# Lock-in rate window with square-wave weighting

A lock-in amplifier turns a capacitance transient into one number per temperature. With bipolar square-wave weighting over a period $T_0$ that starts at the end of the filling pulse, an exponential transient of amplitude $A$ and emission rate $e_n$ gives

$$S=A\,\frac{\left(1-e^{-e_nT_0/2}\right)^2}{e_nT_0}.$$

This page derives the formula, locates its maximum, and turns the maximum into an emission rate, a trap concentration and an activation energy.

## 1. Premises and conventions

**Sample.** The sample is a one-sided abrupt junction on n-type silicon with uniform donor concentration $N_D$. It contains one deep acceptor level of uniform concentration $N_t<N_D$. The level is negative when it holds an electron and neutral when it is empty.

**Cycle.** A filling pulse puts an electron on every trap in the region that is depleted after the pulse. The time $t=0$ is the end of the pulse. From then on the total band bending $V$ is constant, free electrons are absent from the depletion region, and the traps there lose their electrons to the conduction band at rate $e_n$. Capture and hole emission are set to zero. The depletion approximation is used up to the edge of the region, so the layer near the edge in which the level stays filled is left out of the model.

**Capacitance.** The test signal is too fast for the traps to follow. The measured capacitance is then that of a depletion layer with a fixed trap charge at each instant.

**Weighting.** The weight is

$$w(t)=\begin{cases}+1,&0<t<T_0/2\\-1,&T_0/2<t<T_0\end{cases}$$

and it is zero during the pulse. The lock-in frequency is defined as $f=1/T_0$. With a pulse of length $t_p$ the complete cycle lasts $T_0+t_p$.

**Sign and normalisation.** The output is inverted and averaged over $T_0$:

$$S=-\frac1{T_0}\int_0^{T_0}w(t)\,C(t)\,dt.$$

The inversion makes the signal of an electron trap positive. An instrument that averages over the complete cycle gives this value multiplied by $T_0/(T_0+t_p)$. That factor does not contain $e_n$, so it changes the height of the peak and leaves its position alone.

**Repetition.** The temperature is constant while cycles are averaged. Because every pulse fills all the traps, each cycle starts from the same state, even if some electrons were still trapped at $t=T_0$. The average over many cycles therefore equals the average over one.

## 2. From trapped electrons to a capacitance transient

Let $n_t(t)$ be the concentration of filled traps. Emission alone changes it:

$$\frac{dn_t}{dt}=-e_nn_t,\qquad n_t(0)=N_t,$$

so that $n_t(t)=N_te^{-e_nt}$.

The space-charge density is $q(N_D-n_t)$. Integrating Poisson's equation twice across a depletion layer of width $W$, with zero field at its inner edge, gives

$$V=\frac{q(N_D-n_t)W^2}{2\varepsilon_r\varepsilon_0}.$$

For junction area $a$ the capacitance is $C=\varepsilon_r\varepsilon_0a/W$. Eliminating $W$ yields

$$C(t)=a\sqrt{\frac{q\varepsilon_r\varepsilon_0\,(N_D-n_t)}{2V}}
=C_\infty\sqrt{1-u\,e^{-e_nt}},$$

$$C_\infty=a\sqrt{\frac{q\varepsilon_r\varepsilon_0N_D}{2V}},\qquad u=\frac{N_t}{N_D}.$$

The capacitance starts low and rises to $C_\infty$ as the negative trap charge disappears.

Write $v=ue^{-e_nt}$. Multiplying and dividing by $1+\sqrt{1-v}$ gives the identity

$$1-\sqrt{1-v}=\frac{v}{1+\sqrt{1-v}}.$$

Since $0<v\le u$, the denominator lies between $1+\sqrt{1-u}$ and 2. Hence

$$\frac v2\le1-\sqrt{1-v}\le\frac v2(1+\rho),\qquad
\rho=\frac{2}{1+\sqrt{1-u}}-1.$$

As $u$ tends to zero, so does $\rho$. To first order in $u$ the transient is thus exponential:

$$C(t)=C_\infty-A\,e^{-e_nt},\qquad A=\frac{C_\infty N_t}{2N_D}.$$

The bound $\rho$ is kept for section 5, where it limits the error that this step makes in the peak height.

## 3. The weighted average

The two halves of $w$ have equal length and opposite sign, so the integral of $w$ over $T_0$ vanishes. The constant $C_\infty$ drops out, and

$$S=\frac A{T_0}\left[\int_0^{T_0/2}e^{-e_nt}dt-\int_{T_0/2}^{T_0}e^{-e_nt}dt\right].$$

The two integrals are

$$\int_0^{T_0/2}e^{-e_nt}dt=\frac{1-e^{-e_nT_0/2}}{e_n},$$

$$\int_{T_0/2}^{T_0}e^{-e_nt}dt=\frac{e^{-e_nT_0/2}-e^{-e_nT_0}}{e_n}.$$

Their difference has the numerator

$$1-2e^{-e_nT_0/2}+e^{-e_nT_0}=\left(1-e^{-e_nT_0/2}\right)^2.$$

With the dimensionless rate $x=e_nT_0$ the result is

$$S=A\,F(x),\qquad F(x)=\frac{(1-e^{-x/2})^2}{x}.$$

**Slow emission.** For small $x$, $1-e^{-x/2}$ approaches $x/2$, so $F$ approaches $x/4$. The two half-periods then see nearly the same capacitance, and their difference vanishes with $x$.

**Fast emission.** For large $x$, the numerator approaches 1 and $F$ approaches $1/x$. The transient ends early in the first half-period, and its area $A/e_n$ is averaged over $T_0$.

**Linear drift.** The weighting removes a constant but not a slope. For an added capacitance $bt$ within each cycle,

$$-\frac b{T_0}\left[\frac{T_0^2}{8}-\frac{3T_0^2}{8}\right]=\frac{bT_0}{4}.$$

This agrees with the slow-emission limit. There the transient has the slope $b=Ae_n$ and gives $Ae_nT_0/4=Ax/4$.

## 4. The maximum

The quotient rule gives

$$F'(x)=\frac{x(1-e^{-x/2})e^{-x/2}-(1-e^{-x/2})^2}{x^2}.$$

Taking out the common factor $(1-e^{-x/2})e^{-x/2}$ leaves

$$F'(x)=\frac{(1-e^{-x/2})\,e^{-x/2}}{x^2}\left(1+x-e^{x/2}\right).$$

The fraction in front is positive for $x>0$. The sign of $F'$ is therefore opposite to that of

$$h(x)=e^{x/2}-1-x.$$

This function starts at $h(0)=0$. Its derivative $h'(x)=\tfrac12e^{x/2}-1$ is negative below $x=2\ln2$ and positive above it. So $h$ first falls below zero, then rises without bound, and crosses zero once at a positive $x_m$. Hence $F$ rises up to $x_m$ and falls beyond it, and $x_m$ is its global maximum. The condition is

$$e^{x_m/2}=1+x_m,$$

with the numerical solution $x_m=$ 2.513.

At this point $e^{-x_m/2}=1/(1+x_m)$, so $1-e^{-x_m/2}=x_m/(1+x_m)$. Inserting this into $F$ gives the peak value

$$F_m=\frac{x_m}{(1+x_m)^2},$$

which is 0.2036. The rate window, meaning the emission rate selected by the peak, is

$$e_n=x_mf.$$

## 5. Reading the peak height

From $S_m=AF_m$ and the amplitude of section 2, the trap concentration is

$$N_t=\frac{2N_D}{C_\infty}\,\frac{S_m}{F_m}.$$

Now the error from the linearised square root. Let $\delta(t)$ be the amount by which the true value of $C_\infty-C(t)$ exceeds $Ae^{-e_nt}$. Section 2 gives $0\le\delta(t)\le\rho Ae^{-e_nt}$. The weighted average of $\delta$ is the difference of two non-negative terms, one from each half-period. Its magnitude cannot exceed the larger of their upper bounds, which comes from the first half:

$$|\Delta S|\le\rho A\,\frac{1-e^{-x/2}}{x}.$$

Dividing by $AF(x)$ and setting $x=x_m$ gives

$$\frac{|\Delta S|}{S_m}\le\frac{\rho}{1-e^{-x_m/2}}=\rho\,\frac{1+x_m}{x_m}.$$

## 6. From a peak in rate to a peak in temperature

A scan changes $x$ through the temperature dependence of $e_n$. Detailed balance supplies it. In equilibrium, capture and emission cancel:

$$\sigma\,v_{th}\,n\,(N_t-n_t)=e_nn_t,$$

where $\sigma$ is the electron capture cross section, $v_{th}$ the mean thermal speed and $n$ the free-electron concentration. For a non-degenerate semiconductor

$$n=N_ce^{-(E_c-E_F)/k_BT},\qquad
\frac{N_t-n_t}{n_t}=g\,e^{(E_t-E_F)/k_BT},$$

where $g$ is the degeneracy of the empty state divided by that of the filled state. The Fermi level cancels in the product:

$$e_n=\sigma\,v_{th}\,N_c\,g\,e^{-(E_c-E_t)/k_BT}.$$

The rate is taken to keep this equilibrium form in the depletion region. For parabolic bands with constant masses, $v_{th}\propto T^{1/2}$ and $N_c\propto T^{3/2}$. Take $\sigma$ and $g$ as constant, and let $E_c-E_t=E-\alpha T$ with constant $\alpha$. The term in $\alpha$ gives a constant factor $e^{\alpha/k_B}$, which joins the prefactor:

$$e_n(T)=K\,T^2e^{-E/k_BT}.$$

Its logarithmic derivative

$$\frac{d\ln e_n}{dT}=\frac1T\left(2+\frac{E}{k_BT}\right)$$

is positive for $E>0$, so each rate belongs to one temperature. If $A$ does not depend on temperature, then

$$\frac{dS}{dT}=A\,F'(x)\,\frac{dx}{dT}$$

vanishes where $x=x_m$ and nowhere else. The peak of the scan is the peak of $F$.

**Peak temperature in closed form.** Set $KT^2e^{-E/k_BT}=e_n$, take the square root, and write $s=E/(2k_BT)$:

$$s\,e^{s}=\frac{E}{2k_B}\sqrt{\frac K{e_n}}.$$

The principal Lambert function $W_0$ solves $se^s=y$ for positive $y$. Hence

$$T(e_n)=\frac{E}{2k_B\,W_0\!\left(\dfrac{E}{2k_B}\sqrt{K/e_n}\right)},\qquad T_m=T(x_mf).$$

**Several frequencies.** Rearranging $x_mf=KT_m^2e^{-E/k_BT_m}$ gives

$$\ln\frac{T_m^2}{f}=\frac{E}{k_BT_m}+\ln\frac{x_m}{K}.$$

Plotted against $1/T_m$, the left side is a straight line of slope $E/k_B$. The number $x_m$ enters the intercept. A wrong but constant $x_m$ therefore falsifies $K$ in the same proportion and leaves $E$ intact.

**One frequency.** The line width also contains $E$. Since $F$ rises from zero to $F_m$ and then falls back to zero, it equals $F_m/2$ at exactly two points. They are $x_-=$ 0.5270 and $x_+=$ 9.666. Let the scan reach half its peak height at $T_-$ and $T_+$. Dividing the emission law at $T_+$ by that at $T_-$ and taking the logarithm gives

$$E=\frac{k_B\,\ln\!\left(\dfrac{x_+T_-^2}{x_-T_+^2}\right)}{\dfrac1{T_-}-\dfrac1{T_+}}.$$

This step uses the premise of a single exponential. A line made of several emission rates does not satisfy it.

## 7. A late gate

Suppose the weighting starts a time $t_d$ after the end of the pulse, with both half-periods still $T_0/2$ long. Substituting $t=t_d+t'$ takes a factor $e^{-e_nt_d}$ out of both integrals. With $d=t_d/T_0$,

$$S=A\,e^{-xd}F(x).$$

Setting the derivative of $\ln S$ to zero gives

$$Q(x)=d,\qquad Q(x)=\frac{1}{e^{x/2}-1}-\frac1x.$$

For $x\ge x_m$ the factor $e^{-xd}$ falls and $F$ does not rise, so the maximum must lie below $x_m$. In that range

$$Q'(x)=\frac1{x^2}-\frac{1}{8\sinh^2(x/4)}.$$

This is negative as long as $\sinh(z)/z<\sqrt2$ with $z=x/4$. The power series of $\sinh(z)/z$ has positive coefficients, so the ratio grows with $z$. At $x_m$ it is 1.067, which is below $\sqrt2$, so the condition holds for every $x$ below $x_m$. There $Q$ falls from infinity to $Q(x_m)=0$, and $Q(x)=d$ has one solution $x_d$ for each $d>0$.

Because $Q$ is decreasing, a larger $d$ gives a smaller $x_d$. Evaluating a delayed measurement with $x_m$ overstates the emission rate by the factor $x_m/x_d$. If $t_d$ is a fixed time, $d=t_df$ changes with frequency, and the factor changes with it. The error then no longer stays in the intercept of the frequency plot.

## 8. Numerical illustration: a model of gold-doped n-type silicon

The lock-in frequency is 10 Hz, so $T_0=$ 100 ms. The junction has area 1 mm², donor concentration 10¹⁵ cm⁻³ and band bending 5 V. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute, 300 K) and is held constant over the scan.

Gold is represented by one model acceptor level. Its assumed parameters are an activation energy $E=$ 0.55 eV, a prefactor $K=$ 10⁶ s⁻¹ K⁻² and a concentration $N_t=$ 10¹³ cm⁻³. The temperatures and signals below are results of this model.

**Rate window.** The peak selects

$$e_n=x_mf,$$

which is 25.1 s⁻¹, or a time constant $1/e_n$ of 39.8 ms.

**Peak temperature.** The Lambert formula gives $T_m=$ 290.9 K. At this temperature the relative change of the rate with temperature is 0.0823 K⁻¹. To first order, a thermometer error of 1 K thus changes the rate assigned to that temperature by 8.23 %.

**Peak height.** The steady capacitance is $C_\infty=$ 40.7 pF. The transient amplitude is $A=$ 0.204 pF, and the peak signal is $S_m=AF_m=$ 0.0415 pF.

**The scan.** The formula for $S$ gives these points:

| $T$ (K) | $e_n$ (s⁻¹) | $e_nT_0$ | $S$ (pF) |
|---:|---:|---:|---:|
| 260 | 1.48 | 0.148 | 0.00698 |
| 275 | 6.30 | 0.630 | 0.0236 |
| 290.9 | 25.1 | 2.51 | 0.0415 |
| 305 | 75.9 | 7.59 | 0.0256 |
| 320 | 223 | 22.3 | 0.00914 |

**Width.** The signal is at half its peak height at $T_-=$ 273.1 K and $T_+=$ 308.2 K. The full width is 35.2 K. Inserting the unrounded temperatures into the width formula returns $E=$ 0.550 eV, the value put into the model.

The peak moves to higher temperature as the lock-in frequency rises, while its height stays the same. The curves show $S$ against $T$ for $f=$ 1 Hz, 10 Hz and 100 Hz, with $E=$ 0.55 eV, $K=$ 10⁶ s⁻¹ K⁻² and $A=$ 0.204 pF held fixed.

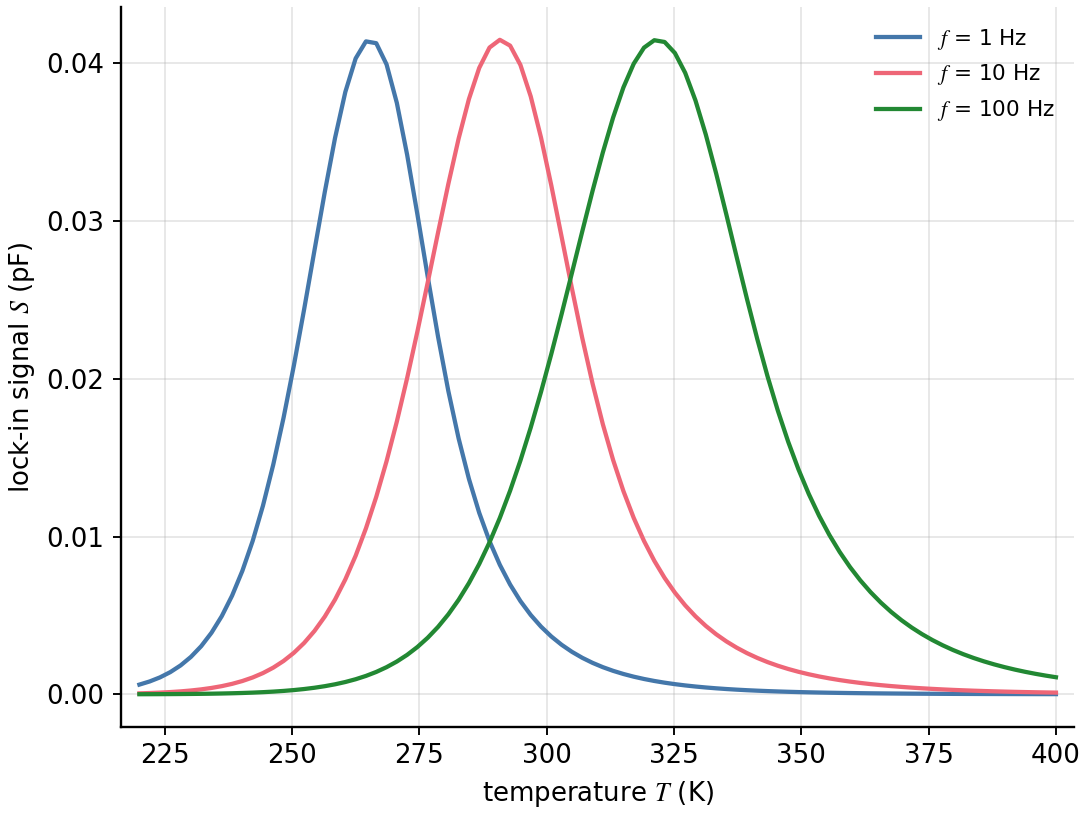

**Linearisation.** Here $N_t/N_D=$ 0.0100. The bound of section 5 limits the relative error of the peak height to 0.35 %. Integrating the full square-root transient at $x=x_m$ gives a deviation of 0.21 %, inside the bound.

**Gate delay.** If the weighting starts 2 ms late, the maximum moves to $x_d=$ 2.359. Using $x_m$ in its place would overstate the emission rate by 6.5 %.